\section*{Roughening criterion for a vicinal surface with interacting steps}

\paragraph{Beside ``stiffness $B$ and repulsion $A/L^2$''.}
Take $N$ steps of one sign that run on average along $y$. Step $j$ has the position $x_j(y)$, measured in the terrace plane. The steps neither cross nor form overhangs, so $x_1<x_2<\dots<x_N$. Their mean spacing is $L$ and their density is $\rho=1/L$. For small slopes $dx_j/dy$ the energy is taken as
\begin{equation}
E=\int dy\left[\sum_j\frac B2\left(\frac{dx_j}{dy}\right)^2+\sum_{i<j}\frac{A}{(x_i-x_j)^2}\right],\qquad A\ge 0 .
\label{energy}
\end{equation}
Here $B>0$ is an energy per length and $A$ an energy times a length. The convention is that $A/d^2$ is the energy per unit length of one pair at distance $d$, and that every pair counts. A straight, equidistant array then has the repulsion energy $\sum_{k\ge1}A/(kL)^2=\pi^2A/(6L^2)$ per step and unit length. The term $A/L^2$ is the share of one neighbouring pair. The energy of a straight isolated step adds a constant for each step and is left out.

\paragraph{Beside ``weak pinning of lateral period $a$''.}
The lattice adds the energy
\begin{equation}
W=-V\sum_j\int dy\,\cos\left[G(x_j-j\delta)\right],\qquad G=\frac{2\pi}{a},\quad V>0 ,
\label{pin}
\end{equation}
where $\delta$ is the lateral shift of the lattice from one layer to the next. Write $L=ma$. The mean position $jL$ of each step lies in a well if
\begin{equation}
m-\frac{\delta}{a}\ \text{is an integer.}
\label{registry}
\end{equation}
This registry is a premise. For $\delta=0$ it makes $m$ an integer; for $\delta=a/2$ it makes $m$ half of an odd number. The derivation below uses \eqref{registry} and does not need $m$ itself to be an integer.

``Weak'' means that $V$ is taken to first order, with the properties of the unpinned array used for everything else. The questions are therefore how strongly the unpinned array fluctuates, and whether these fluctuations average the wells away.

\paragraph{Beside ``the steps are particles and $y$ is time''.}
Let $Z(x_1,\dots,x_N;y)$ be the sum of the weights $e^{-E/kT}$ over all configurations that end at the positions $x_j$ at height $y$. A free step that starts at $x=0$ has the normalised weight
\begin{equation}
P(x,y)=\sqrt{\frac{B}{2\pi kTy}}\;e^{-Bx^2/(2kTy)},\qquad
\frac{\partial P}{\partial y}=\frac{kT}{2B}\frac{\partial^2P}{\partial x^2}.
\label{diffusion}
\end{equation}
The normalisation shifts the free energy by a constant for each step, which has no effect on what follows. Over a short length $dy$ the repulsion $U$ multiplies the weight by $1-U\,dy/kT$. Both changes together give
\begin{equation}
kT\frac{\partial Z}{\partial y}=-HZ,\qquad
H=-\frac{(kT)^2}{2B}\sum_j\frac{\partial^2}{\partial x_j^2}+\sum_{i<j}\frac{A}{(x_i-x_j)^2}.
\label{ham}
\end{equation}
This is quantum mechanics in imaginary time with $kT$ in place of $\hbar$ and $B$ in place of the mass. For a long strip $Z$ decays as $e^{-E_0y/kT}$, where $E_0$ is the lowest eigenvalue of $H$. Hence $E_0$ is the free energy per unit length along $y$.

\paragraph{Beside ``the ground state is known''.}
Close the $x$ axis to a ring of circumference $\ell$ and let each pair interact through all periodic images:
\begin{equation}
\sum_{k=-\infty}^{\infty}\frac{1}{(x+k\ell)^2}=\frac{(\pi/\ell)^2}{\sin^2(\pi x/\ell)} .
\label{images}
\end{equation}
At fixed $x$ this tends to $1/x^2$ as $\ell\to\infty$. Put $\theta_{ij}=\pi(x_i-x_j)/\ell$ and try
\begin{equation}
\Psi=\prod_{i<j}|\sin\theta_{ij}|^{\lambda}.
\label{psi}
\end{equation}
Its logarithmic derivative is $\partial_i\ln\Psi=\lambda(\pi/\ell)\sum_{j\ne i}\cot\theta_{ij}$. With $\partial_i^2\Psi/\Psi=(\partial_i\ln\Psi)^2+\partial_i^2\ln\Psi$ this gives
\begin{equation}
\frac{\ell^2}{\pi^2}\sum_i\frac{\partial_i^2\Psi}{\Psi}
=\lambda^2\sum_i\Big(\sum_{j\ne i}\cot\theta_{ij}\Big)^2-\lambda S,\qquad
S=\sum_{i\ne j}\frac1{\sin^2\theta_{ij}} .
\label{second}
\end{equation}
The square contains two kinds of terms. Those with equal partners sum to $S-N(N-1)$, because $\cot^2\theta=1/\sin^2\theta-1$. Those with two different partners involve three steps. For three angles with $\alpha+\beta+\gamma=0$ the addition theorem gives
\begin{equation}
\cot\alpha\cot\beta+\cot\beta\cot\gamma+\cot\gamma\cot\alpha=1 .
\end{equation}
Set $\alpha=\theta_{ij}$, $\beta=\theta_{jk}$ and $\gamma=\theta_{ki}$. Since $\cot\theta_{ij}\cot\theta_{ik}=-\cot\alpha\cot\gamma$, the three products that belong to one triple sum to $-1$. Each product occurs twice, and there are $N(N-1)(N-2)/6$ triples, so these terms contribute $-N(N-1)(N-2)/3$. The three-body terms have become a constant, and
\begin{equation}
\frac{\ell^2}{\pi^2}\sum_i\frac{\partial_i^2\Psi}{\Psi}
=\lambda(\lambda-1)S-\frac{\lambda^2N(N^2-1)}{3}.
\label{calogero}
\end{equation}
The repulsion in $H$ is $A(\pi/\ell)^2S/2$, since $S$ counts each pair twice. It cancels the $S$ term of the kinetic part if
\begin{equation}
\lambda(\lambda-1)=\frac{AB}{(kT)^2},\qquad
\lambda=\frac12\left[1+\sqrt{1+\frac{4AB}{(kT)^2}}\,\right].
\label{lambda}
\end{equation}
The upper root has $\lambda\ge1$, so $\Psi$ vanishes where steps meet. The lower root has $\lambda\le0$ and violates this condition.

An eigenfunction need not be the ground state. Here it is: $\Psi$ is positive throughout the ordered region, and the lowest eigenfunction of $H$ there can also be chosen positive. Two positive functions are not orthogonal, whereas eigenfunctions with different eigenvalues are. Therefore $\Psi$ belongs to $E_0$.

\paragraph{Beside ``the free energy goes as the cube of the step density''.}
The constant in \eqref{calogero} gives $E_0=(kT)^2\pi^2\lambda^2N(N^2-1)/(6B\ell^2)$. Divide by $\ell$ and let $N$ and $\ell$ grow at fixed $\rho=N/\ell$. The free energy per area is
\begin{equation}
f(\rho)=\frac{\pi^2(kT)^2\lambda^2}{6B}\,\rho^3 .
\label{free}
\end{equation}
It contains the repulsion energy and the loss of entropy by which neighbours confine a step. For $A=0$ one has $\lambda=1$, and $f$ remains positive through the confinement.

\paragraph{Beside ``the array is an elastic sheet''.}
Write $x_j(y)=jL+u(jL,y)$. The long-wave premise is that slow variations of $u$ cost a free energy quadratic in the gradients, with the coefficients of uniform deformations:
\begin{equation}
F=\frac12\int dx\,dy\left[K_x\left(\frac{\partial u}{\partial x}\right)^2+K_y\left(\frac{\partial u}{\partial y}\right)^2\right].
\label{elastic}
\end{equation}
A mixed term is absent because \eqref{energy} is unchanged by $y\to-y$.

For $K_x$, stretch the spacing to $L(1+\epsilon)$. The area grows by the factor $1+\epsilon$ while the density falls by the same factor. The free energy per original area is $(1+\epsilon)f(\rho/(1+\epsilon))=f(\rho)(1+\epsilon)^{-2}$. Its second derivative at $\epsilon=0$ is $6f(\rho)$, so
\begin{equation}
K_x=\frac{\pi^2(kT)^2\lambda^2\rho^3}{B}.
\label{kx}
\end{equation}
The term linear in $\epsilon$ integrates to zero at fixed mean spacing. A constant energy per step does not contribute, since the number of steps is fixed.

For $K_y$, replace each $x_j$ by $x_j+\sigma y$. All differences $x_i-x_j$ stay the same, and so does the repulsion. The stiffness term gains $B\sigma^2/2$ per step and unit length, plus $B\sigma\,dx_j/dy$. The latter integrates to a difference of end positions, which is zero for equal ends in the tilted frame. Hence
\begin{equation}
K_y=B\rho .
\label{ky}
\end{equation}
Neither the repulsion nor the thermal motion changes this coefficient.

Now measure $y$ in the rescaled coordinate $y'=y\sqrt{K_x/K_y}$. Both gradients then have the common coefficient
\begin{equation}
\kappa=\sqrt{K_xK_y}=\frac{\pi\lambda kT}{L^2}.
\label{kappa}
\end{equation}
The stiffness $B$ has cancelled except inside $\lambda$. This is why the criterion depends on $A$, $B$ and $T$ through the single number $AB/(kT)^2$.

\paragraph{Beside ``pinning is relevant or irrelevant''.}
Insert $x_j=jL+u$ in \eqref{pin}. By \eqref{registry} the phase $Gj(L-\delta)$ is a multiple of $2\pi$, and each cosine becomes $\cos Gu$. In the rescaled plane the energy is
\begin{equation}
F+W=\int d^2r\left[\frac\kappa2|\nabla u|^2-w\cos Gu\right],\qquad
w=\frac VL\sqrt{\frac{K_y}{K_x}} .
\label{sg}
\end{equation}
Let $\Lambda$ be the largest wave number of $u$. Average over the modes with $\Lambda/b<q<\Lambda$, where $b>1$. By equipartition their mean square is
\begin{equation}
\langle u_>^2\rangle=\frac{kT}{\kappa}\int_{\Lambda/b}^{\Lambda}\frac{q\,dq}{2\pi q^2}=\frac{kT}{2\pi\kappa}\ln b .
\end{equation}
A Gaussian variable obeys $\langle\cos Gu_>\rangle=e^{-G^2\langle u_>^2\rangle/2}$ and $\langle\sin Gu_>\rangle=0$. To first order in $w$ the averaging therefore replaces $w$ by $w\,b^{-\Delta}$ with
\begin{equation}
\Delta=\frac{G^2kT}{4\pi\kappa}=\frac{4\pi^2}{a^2}\,\frac{L^2}{4\pi^2\lambda}=\frac{m^2}{\lambda}.
\label{delta}
\end{equation}
The smallest resolved cell now has an area larger by $b^2$. The gradient energy per cell keeps its coefficient, because two gradients offset the area. The pinning energy per cell changes by the factor $b^{2-\Delta}$. It grows for $\Delta<2$ and fades for $\Delta>2$.

\paragraph{Beside ``$\Delta$'': a check on the factor of two.}
In the unpinned array $\langle[u(r)-u(0)]^2\rangle$ grows as $(kT/\pi\kappa)\ln r$, so the correlation of $e^{iGu}$ falls off as $r^{-2\Delta}$. Take $A=0$ and $m=1$, for which \eqref{delta} gives $2\Delta=2$. At $\lambda=1$ the function \eqref{psi} is the modulus of a Slater determinant of plane waves. The steps then have the pair density of free fermions of one spin,
\begin{equation}
\rho^2\left[1-\frac{\sin^2(\pi\rho x)}{(\pi\rho x)^2}\right]
=\rho^2\left[1-\frac{1-\cos(2\pi\rho x)}{2(\pi\rho x)^2}\right].
\end{equation}
The part that oscillates with period $L$ falls off as $x^{-2}$, in agreement with $2\Delta=2$.

\paragraph{Beside ``growing pinning means a smooth surface''.}
Call the surface smooth if $\langle u^2\rangle$ stays finite in an infinite system, and rough if it diverges. Growth of a first-order term does not by itself settle which case holds. A Gaussian trial energy makes the connection:
\begin{equation}
F_0=\frac\kappa2\int d^2r\left(|\nabla u|^2+M^2u^2\right),\qquad
\langle u^2\rangle_0=\frac{kT}{4\pi\kappa}\ln\left(1+\frac{\Lambda^2}{M^2}\right).
\label{trial}
\end{equation}
With $f_0$ the free energy per area of $F_0$, the Gibbs--Bogoliubov inequality bounds the true free energy per area from above by
\begin{equation}
f_v=f_0-\frac{\kappa M^2}{2}\langle u^2\rangle_0-w\,e^{-G^2\langle u^2\rangle_0/2}.
\end{equation}
Since $\partial f_0/\partial M^2=\kappa\langle u^2\rangle_0/2$, differentiation leaves
\begin{equation}
\frac{\partial f_v}{\partial M^2}=\frac12\,\frac{\partial\langle u^2\rangle_0}{\partial M^2}
\left[wG^2e^{-G^2\langle u^2\rangle_0/2}-\kappa M^2\right].
\label{slope}
\end{equation}
The factor in front of the bracket is negative. Put $t=M^2/\Lambda^2$ and $\eta=wG^2/(\kappa\Lambda^2)$. The bracket vanishes when
\begin{equation}
\eta=t^{\,1-\Delta/2}(1+t)^{\Delta/2}.
\label{gap}
\end{equation}

For $\Delta<2$ the right side rises from zero to infinity. Every $\eta>0$ has one solution $t>0$, and \eqref{slope} changes there from negative to positive. The best trial state has $M>0$ and finite $\langle u^2\rangle_0$: it is smooth, however weak the pinning.

For $\Delta>2$ the right side has a positive minimum at $t=\Delta/2-1$. If $\eta$ lies below this minimum, the bracket is negative for all $M>0$ and $f_v$ increases with $M$. The best trial state has $M=0$ and divergent $\langle u^2\rangle_0$: it is rough. The trial states thus change character at the same $\Delta=2$ as the scaling of $w$.

\paragraph{Beside ``the surface roughens when''.}
The threshold $\Delta=2$ means $\lambda=m^2/2$. Equation \eqref{lambda} turns this into
\begin{equation}
\boxed{\,1+\sqrt{1+\frac{4AB}{(kT)^2}}=m^2\,}
\label{criterion}
\end{equation}
A smaller left side gives a rough surface, a larger one a smooth surface. Strong repulsion stiffens the array against compression, reduces the wandering of the steps and so preserves the effect of the wells.

Move the 1 to the right and square. The threshold coupling is
\begin{equation}
\frac{AB}{(kT)^2}=\frac{m^2(m^2-2)}{4},\qquad m^2\ge 2 .
\label{coupling}
\end{equation}
The condition $m^2\ge2$ comes from $A\ge0$, which keeps the left side of \eqref{criterion} at 2 or above. With $m^2<2$ the weakly pinned array is smooth for every $A\ge0$. With $m^2>2$ and $A=0$ the array is rough wherever the pinning is weak enough for the first-order treatment. If $A$ and $B$ depend on temperature, \eqref{coupling} is an implicit equation for the roughening temperature, with both taken at that temperature.

\paragraph{Beside ``period $a$'': higher harmonics.}
A term $\cos(pGu)$ with integer $p>1$ has $p^2\Delta$ in place of $\Delta$. When the first harmonic fades, so do all the others. The first harmonic, with its nonzero amplitude $V$, sets the threshold.

\paragraph{Beside ``Cu(11$n$)'': what $m$ is.}
In an fcc crystal with cubic lattice constant $a_c$, a $(11n)$ surface with odd $n\ge3$ is described by $(001)$ terraces and steps along $[1\bar10]$. Within a terrace the lateral period along $[110]$ is $a=a_c/\sqrt2$. The step height is $a_c/2$, and the surface is inclined to $(001)$ by an angle whose tangent is $\sqrt2/n$. Hence
\begin{equation}
L=\frac{a_c/2}{\sqrt2/n}=\frac{n\,a_c}{2\sqrt2}=\frac n2\,a,\qquad m=\frac n2 .
\label{cu}
\end{equation}
The next layer is displaced by the lattice vector $(a_c/2)(1,0,1)$, whose component along $[110]$ is $a/2$. So $\delta=a/2$, and $m-\delta/a=(n-1)/2$ is an integer for odd $n$. The registry \eqref{registry} holds, and $m^2=n^2/4$ enters \eqref{criterion}.

\paragraph{Numerical illustration: $n=3$, 5 and 7.}
Consider the step model with this geometry at 400 K. The assumed stiffness is $B=$ 2 eV/nm and the assumed repulsion is $A=$ 1 meV\,nm, the same for all three surfaces. Then $AB/(kT)^2=$ 1.68, and the left side of \eqref{criterion} is 3.78. The table compares it with $m^2$. It also lists the growth exponent $2-\Delta$ and the repulsion $A_c$ at which \eqref{coupling} is met for the same $B$ and $T$.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $m^2$ & $2-\Delta$ & $A_c$ (meV\,nm) & state\\ \hline
3 & 9/4 & 0.810 & 0.0835 & smooth\\
5 & 25/4 & −1.31 & 3.94 & rough\\
7 & 49/4 & −4.48 & 18.6 & rough
\end{tabular}
\end{center}

For $n=3$ the left side exceeds $m^2$ and the model surface is smooth. For $n=5$ and $n=7$ it lies below $m^2$ and the model surfaces are rough.

The threshold coupling \eqref{coupling} is plotted as the repulsion $A_c$ against temperature for the three surfaces, with $B$ fixed at 2 eV/nm; a model surface is smooth where the assumed $A$, the horizontal line, lies above its curve, and rough where it lies below. With $A$ and $B$ independent of temperature, the line meets the curves for $n=7$ and $n=5$ at the roughening temperatures 93 K and 200 K, while it stays above the curve for $n=3$ over the whole range shown.

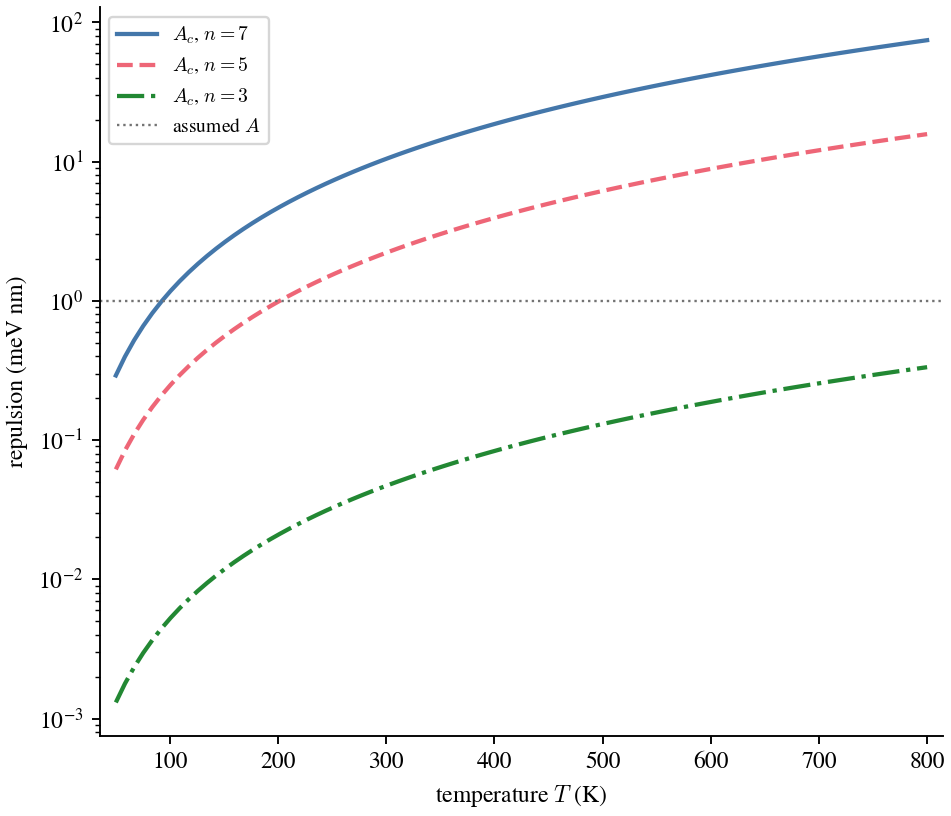

